Closed-shell Fock operator and energy by spin integration

1. Premises and conventions

I consider an even number N of electrons in the field of fixed point nuclei with charges Z_A at positions R_A. I use atomic units, with lengths in bohr and energies in hartree. My first premise is a nonrelativistic Hamiltonian that contains no spin operator:

H = Σ_k h(k) + Σ_(k<l) 1/r_kl,  h = −½∇² − Σ_A Z_A/|r − R_A|.  (1)

Here k and l label electrons and r_kl is their distance. The repulsion between the nuclei is a constant, which I leave out of the energy E.

An electron has the coordinate x = (r, ω), where the spin variable ω takes two values. The integral ∫dx means ∫d³r together with the sum over ω, and this sum is what I call spin integration. The two spin functions α and β are orthonormal. With σ and τ each standing for α or β,

⟨σ|τ⟩ = Σ_ω σ*(ω)τ(ω) = δ_στ.  (2)

My second premise is that the state is one normalised Slater determinant of N orthonormal spin orbitals χ_a. They may be complex and have finite kinetic energy. I determine them by requiring that E, the expectation value of H, be stationary.

My third premise is the closed shell. There are n = N/2 orthonormal spatial orbitals ψ_i, and each is occupied once with either spin:

χ_iσ(x) = ψ_i(r)σ(ω),  i = 1, …, n,  σ = α, β.  (3)

The indices a and b run over the N occupied spin orbitals, and i and j over the n occupied spatial orbitals. Under (3) a sum over b becomes a sum over j and τ. Double sums include equal indices unless I mark a restriction.

2. The spin-orbital equations

I write two-electron integrals with both functions of electron 1 to the left of the bar:

[ab|cd] = ∫∫ χ_a*(x₁)χ_b(x₁) (1/r₁₂) χ_c*(x₂)χ_d(x₂) dx₁ dx₂.

Round brackets, (ij|kl), denote the same integral over four spatial functions, without spin. For a determinant of orthonormal spin orbitals the Slater–Condon rule gives

E = Σ_a ⟨χ_a|h|χ_a⟩ + ½ Σ_ab ([aa|bb] − [ab|ba]).  (4)

I vary the spin orbitals to first order. Each orbital occurs in the double sum both as a and as b. The two contributions are equal because 1/r₁₂ is symmetric in the electrons, so the factor ½ cancels:

δE = Σ_a ⟨δχ_a|F|χ_a⟩ + complex conjugate.  (5)

The spin-orbital Fock operator F in this expression acts on a function χ as

(Fχ)(x₁) = hχ(x₁) + Σ_b χ(x₁) ∫ χ_b*(x₂)χ_b(x₂)/r₁₂ dx₂ − Σ_b χ_b(x₁) ∫ χ_b*(x₂)χ(x₂)/r₁₂ dx₂.  (6)

The first sum is the Coulomb term and the second is the exchange term. F is Hermitian: h is Hermitian, the Coulomb term multiplies by a real function, and the exchange kernel Σ_b χ_b(x₁)χ_b*(x₂)/r₁₂ turns into its complex conjugate when x₁ and x₂ are interchanged.

I impose orthonormality with Lagrange multipliers Λ_ba and set the coefficient of each δχ_a* to zero. The condition for a stationary energy is then

Fχ_a = Σ_b χ_b Λ_ba,  Λ_ba = ⟨χ_b|F|χ_a⟩,  (7)

where the second relation follows by projecting the first on χ_b. I postpone the diagonalisation of Λ, so that I can do it in a way that preserves the pairing (3).

3. Spin integration of the operator

For an arbitrary spatial function φ, I define the Coulomb and exchange operators of the orbital ψ_j:

(J_j φ)(r₁) = φ(r₁) ∫ ψ_j*(r₂)ψ_j(r₂)/r₁₂ d³r₂,
(K_j φ)(r₁) = ψ_j(r₁) ∫ ψ_j*(r₂)φ(r₂)/r₁₂ d³r₂.  (8)

I now insert (3) into (6) and let F act on χ = φσ, one term at a time.

The operator h does not act on spin, so the first term is (hφ)σ.

In the Coulomb term, the spin orbital ψ_jτ supplies both factors under the integral. Since r₁₂ does not depend on spin, the sum over ω₂ separates and gives ⟨τ|τ⟩ = 1. Both values of τ contribute equally:

Σ_j Σ_τ ⟨τ|τ⟩ (J_j φ) σ = 2 Σ_j (J_j φ) σ.  (9)

In the exchange term, the integral contains one factor ψ_jτ and one factor φσ. The sum over ω₂ gives ⟨τ|σ⟩, and the spin function left outside is τ. By (2), the term with τ = σ survives and the other vanishes:

Σ_j Σ_τ ⟨τ|σ⟩ (K_j φ) τ = Σ_j (K_j φ) σ.  (10)

All three terms carry the same spin function σ. Collecting them, I obtain

F(φσ) = (fφ)σ,  f = h + Σ_j (2J_j − K_j).  (11)

Thus F does not mix the two spins, and it acts on both through the same spatial operator f. This is the closed-shell Fock operator. It is Hermitian because F is.

By (11) and (2), the multiplier between ψ_jτ and ψ_iσ equals δ_τσ ε_ji, with ε_ji = ⟨ψ_j|f|ψ_i⟩. I multiply (7) by σ*(ω₁) and sum over ω₁. For either spin the result is

fψ_i = Σ_j ψ_j ε_ji.  (12)

The N equations (7) have reduced to n equations, each obtained twice.

To bring (12) to diagonal form, I mix the spatial orbitals with a unitary n × n matrix U, the same for both spins: ψ′_i = Σ_j ψ_j U_ji. According to (8), the orbitals enter f through the sum

D(r₁, r₂) = Σ_j ψ_j(r₁)ψ_j*(r₂).

The Coulomb part contains D(r₂, r₂) and the exchange part contains D(r₁, r₂). Since UU† = 1, the mixing leaves D, and hence f, unchanged. The determinant is multiplied by (det U)², which has modulus one, so E is unchanged too. The Hermitian matrix ε becomes U†εU, and by the spectral theorem I can choose U to make it diagonal with real entries ε_i. Dropping the primes, I have the canonical equations

fψ_i = ε_i ψ_i,  i = 1, …, n.  (13)

They must be solved self-consistently, because f is built from their solutions.

The argument also runs backwards. If n orthonormal orbitals solve (13) self-consistently, then by (11) the N spin orbitals (3) solve (7). The energy is therefore stationary under every first-order variation of the spin orbitals that keeps them orthonormal, including variations that treat α and β differently.

4. Spin integration of the energy

I define the spatial integrals

h_ii = ⟨ψ_i|h|ψ_i⟩,
J_ij = ⟨ψ_i|J_j|ψ_i⟩ = (ii|jj),
K_ij = ⟨ψ_i|K_j|ψ_i⟩ = (ij|ji).  (14)

With one index, J and K are operators; with two, they are numbers. These numbers are real, being expectation values of Hermitian operators. Interchanging r₁ and r₂ shows that J_ij = J_ji and K_ij = K_ji.

I put a = (i, σ) and b = (j, τ) in (4). The one-electron sum becomes

Σ_i Σ_σ ⟨σ|σ⟩ h_ii = 2 Σ_i h_ii.

The two-electron integrals separate into spin and space factors:

[aa|bb] = ⟨σ|σ⟩⟨τ|τ⟩ J_ij = J_ij,
[ab|ba] = ⟨σ|τ⟩⟨τ|σ⟩ K_ij = δ_στ K_ij.

For fixed i and j there are four spin combinations: αα, αβ, βα and ββ. All four contribute J_ij, and the two with equal spins contribute −K_ij. Their sum is 4J_ij − 2K_ij. With the factor ½ in (4), this gives

E = 2 Σ_i h_ii + Σ_ij (2J_ij − K_ij).  (15)

I have not used stationarity in this step, so (15) holds for any orthonormal set of doubly occupied orbitals.

For j = i, the two integrals in (14) have the same integrand:

J_ii = K_ii = (ii|ii).  (16)

Each diagonal term of the double sum is therefore 2J_ii − K_ii = J_ii. Using the symmetry in i and j, I can rewrite (15) as

E = 2 Σ_i h_ii + Σ_i J_ii + Σ_(i<j) (4J_ij − 2K_ij).  (17)

This form lets me count the electron pairs. Each orbital holds one pair of opposite spins, with energy J_ii. Two different orbitals give four pairs, two of which have equal spins and carry an exchange integral. The number of Coulomb integrals is n + 4n(n − 1)/2 = N(N − 1)/2, one for each pair in (1).

The same cancellation occurs in the operator. Setting φ = ψ_i and j = i in (8) gives K_iψ_i = J_iψ_i, so

fψ_i = [h + J_i + Σ_(j≠i) (2J_j − K_j)] ψ_i.  (18)

Exchange has removed the electron's repulsion with itself. The remaining J_i is the potential of its partner of opposite spin.

5. Orbital energies

Projecting (13) on ψ_i gives

ε_i = h_ii + Σ_j (2J_ij − K_ij).  (19)

I sum over i and compare with (15):

E = Σ_i (h_ii + ε_i) = 2 Σ_i ε_i − Σ_ij (2J_ij − K_ij).  (20)

The sum of the orbital energies of all N electrons thus counts the repulsion twice.

If I delete one spin orbital a = (i, σ) from the determinant and freeze the others, (4) loses the terms ⟨χ_a|h|χ_a⟩ + Σ_b ([aa|bb] − [ab|ba]). By (6) and (11), they add up to ⟨χ_a|F|χ_a⟩ = ε_i. The energy needed to remove that electron at frozen orbitals is therefore −ε_i, which is Koopmans' theorem.

6. Restriction to a finite basis

I expand the orbitals in M ≥ n fixed, linearly independent functions, ψ_i = Σ_μ C_μi g_μ, with overlaps S_μν = ⟨g_μ|g_ν⟩. For variations that keep the pairing, (5) and (11) give

δE = 2 Σ_i ⟨δψ_i|f|ψ_i⟩ + complex conjugate.

The δψ_i now lie in the span of the basis. Stationarity therefore requires the projections of (12) on the g_μ to hold. After the same unitary mixing as before, I obtain the Roothaan equations

Σ_ν f_μν C_νi = ε_i Σ_ν S_μν C_νi.  (21)

To find f_μν = ⟨g_μ|f|g_ν⟩, I insert the expansion into (8) and define P_κλ = 2 Σ_j C_κj C_λj*. The factor 2 of the Coulomb term is absorbed in P, which leaves a factor ½ on exchange:

f_μν = h_μν + Σ_κλ P_κλ [(μν|λκ) − ½(μκ|λν)].  (22)

Equations (19) and (20) remain valid, since ψ_i lies in the span on which I have projected.

7. Illustration: Li⁺ 1s² with one Slater function

I take one nucleus of charge Z = 3 and N = 2. As a model I use a basis of one normalised Slater function with exponent ζ > 0:

g(r) = (ζ³/π)^(1/2) exp(−ζr).

Then S₁₁ = 1, normalisation fixes ψ₁ = g up to a phase, and P₁₁ = 2. Equations (21), (22) and (17) reduce to

ε₁ = h₁₁ + J₁₁,  E = 2h₁₁ + J₁₁.

The integrals follow from ∫₀^∞ rᵐ exp(−pr) dr = m!/p^(m+1) for p > 0. This gives ⟨1/r⟩ = ζ. Together with ∇²g = (ζ² − 2ζ/r)g, it yields the kinetic energy −ζ²/2 + ζ² = ζ²/2, so

h₁₁ = ζ²/2 − Zζ.

The operator J₁ multiplies by the potential V(r) of the spherical density g². By the shell theorem, charge inside r acts as if it sat at the centre, and a shell of radius s > r contributes its charge divided by s:

V(r) = (4ζ³/r) ∫₀^r s² exp(−2ζs) ds + 4ζ³ ∫_r^∞ s exp(−2ζs) ds
= [1 − (1 + ζr) exp(−2ζr)]/r.

Averaging V over the same density, I find

J₁₁ = K₁₁ = 4ζ³ ∫₀^∞ [r exp(−2ζr) − (r + ζr²) exp(−4ζr)] dr = ζ − ζ/4 − ζ/8 = 5ζ/8.

Hence

E(ζ) = ζ² − 2Zζ + 5ζ/8,  ε₁(ζ) = ζ²/2 − Zζ + 5ζ/8.  (23)

I fix the exponent by minimising E. The derivative 2ζ − 2Z + 5/8 vanishes at ζ = Z − 5/16, the second derivative is positive, and the minimum is E = −ζ². For Li⁺ the model gives

ζ = 2.6875 bohr⁻¹,
h₁₁ = -4.4512 hartree,
J₁₁ = K₁₁ = 1.6797 hartree,
ε₁ = -2.7715 hartree,
E = -7.2227 hartree = -196.54 eV.

This orbital solves the projected equation (21). It does not solve (13) point by point: by (18), (fg)/g = −ζ²/2 + (ζ − Z)/r + V(r), which diverges at the nucleus because V(0) = ζ is finite and ζ ≠ Z. The average of this ratio with weight g² is ε₁.

The energy for removing one electron at frozen orbital is −ε₁ = 75.42 eV. Twice the orbital energy is -5.5430 hartree, which exceeds E by the repulsion J₁₁ of the single electron pair. Subtracting that repulsion, as (20) requires, returns E = 2ε₁ − J₁₁ = -7.2227 hartree.

The energy E of (23) is plotted against the exponent ζ for Z = 3, together with 2h₁₁, which omits the repulsion, and 2ε₁, which counts it twice. At every ζ it lies midway between them, a distance J₁₁ = 5ζ/8 from each. The repulsion moves the minimum from ζ = Z for 2h₁₁ to the marked value ζ = 2.6875 bohr⁻¹ for E, while the minimum of 2ε₁ lies at a still smaller exponent.

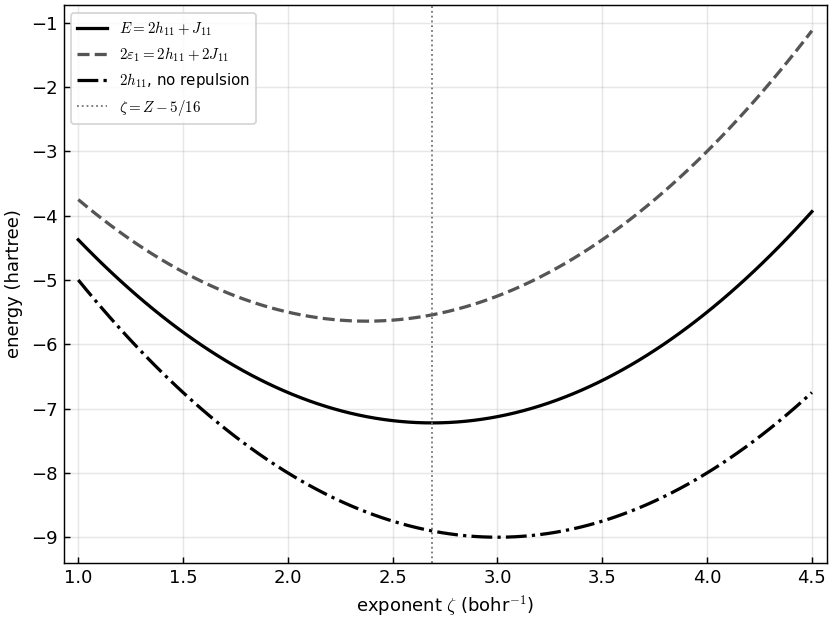

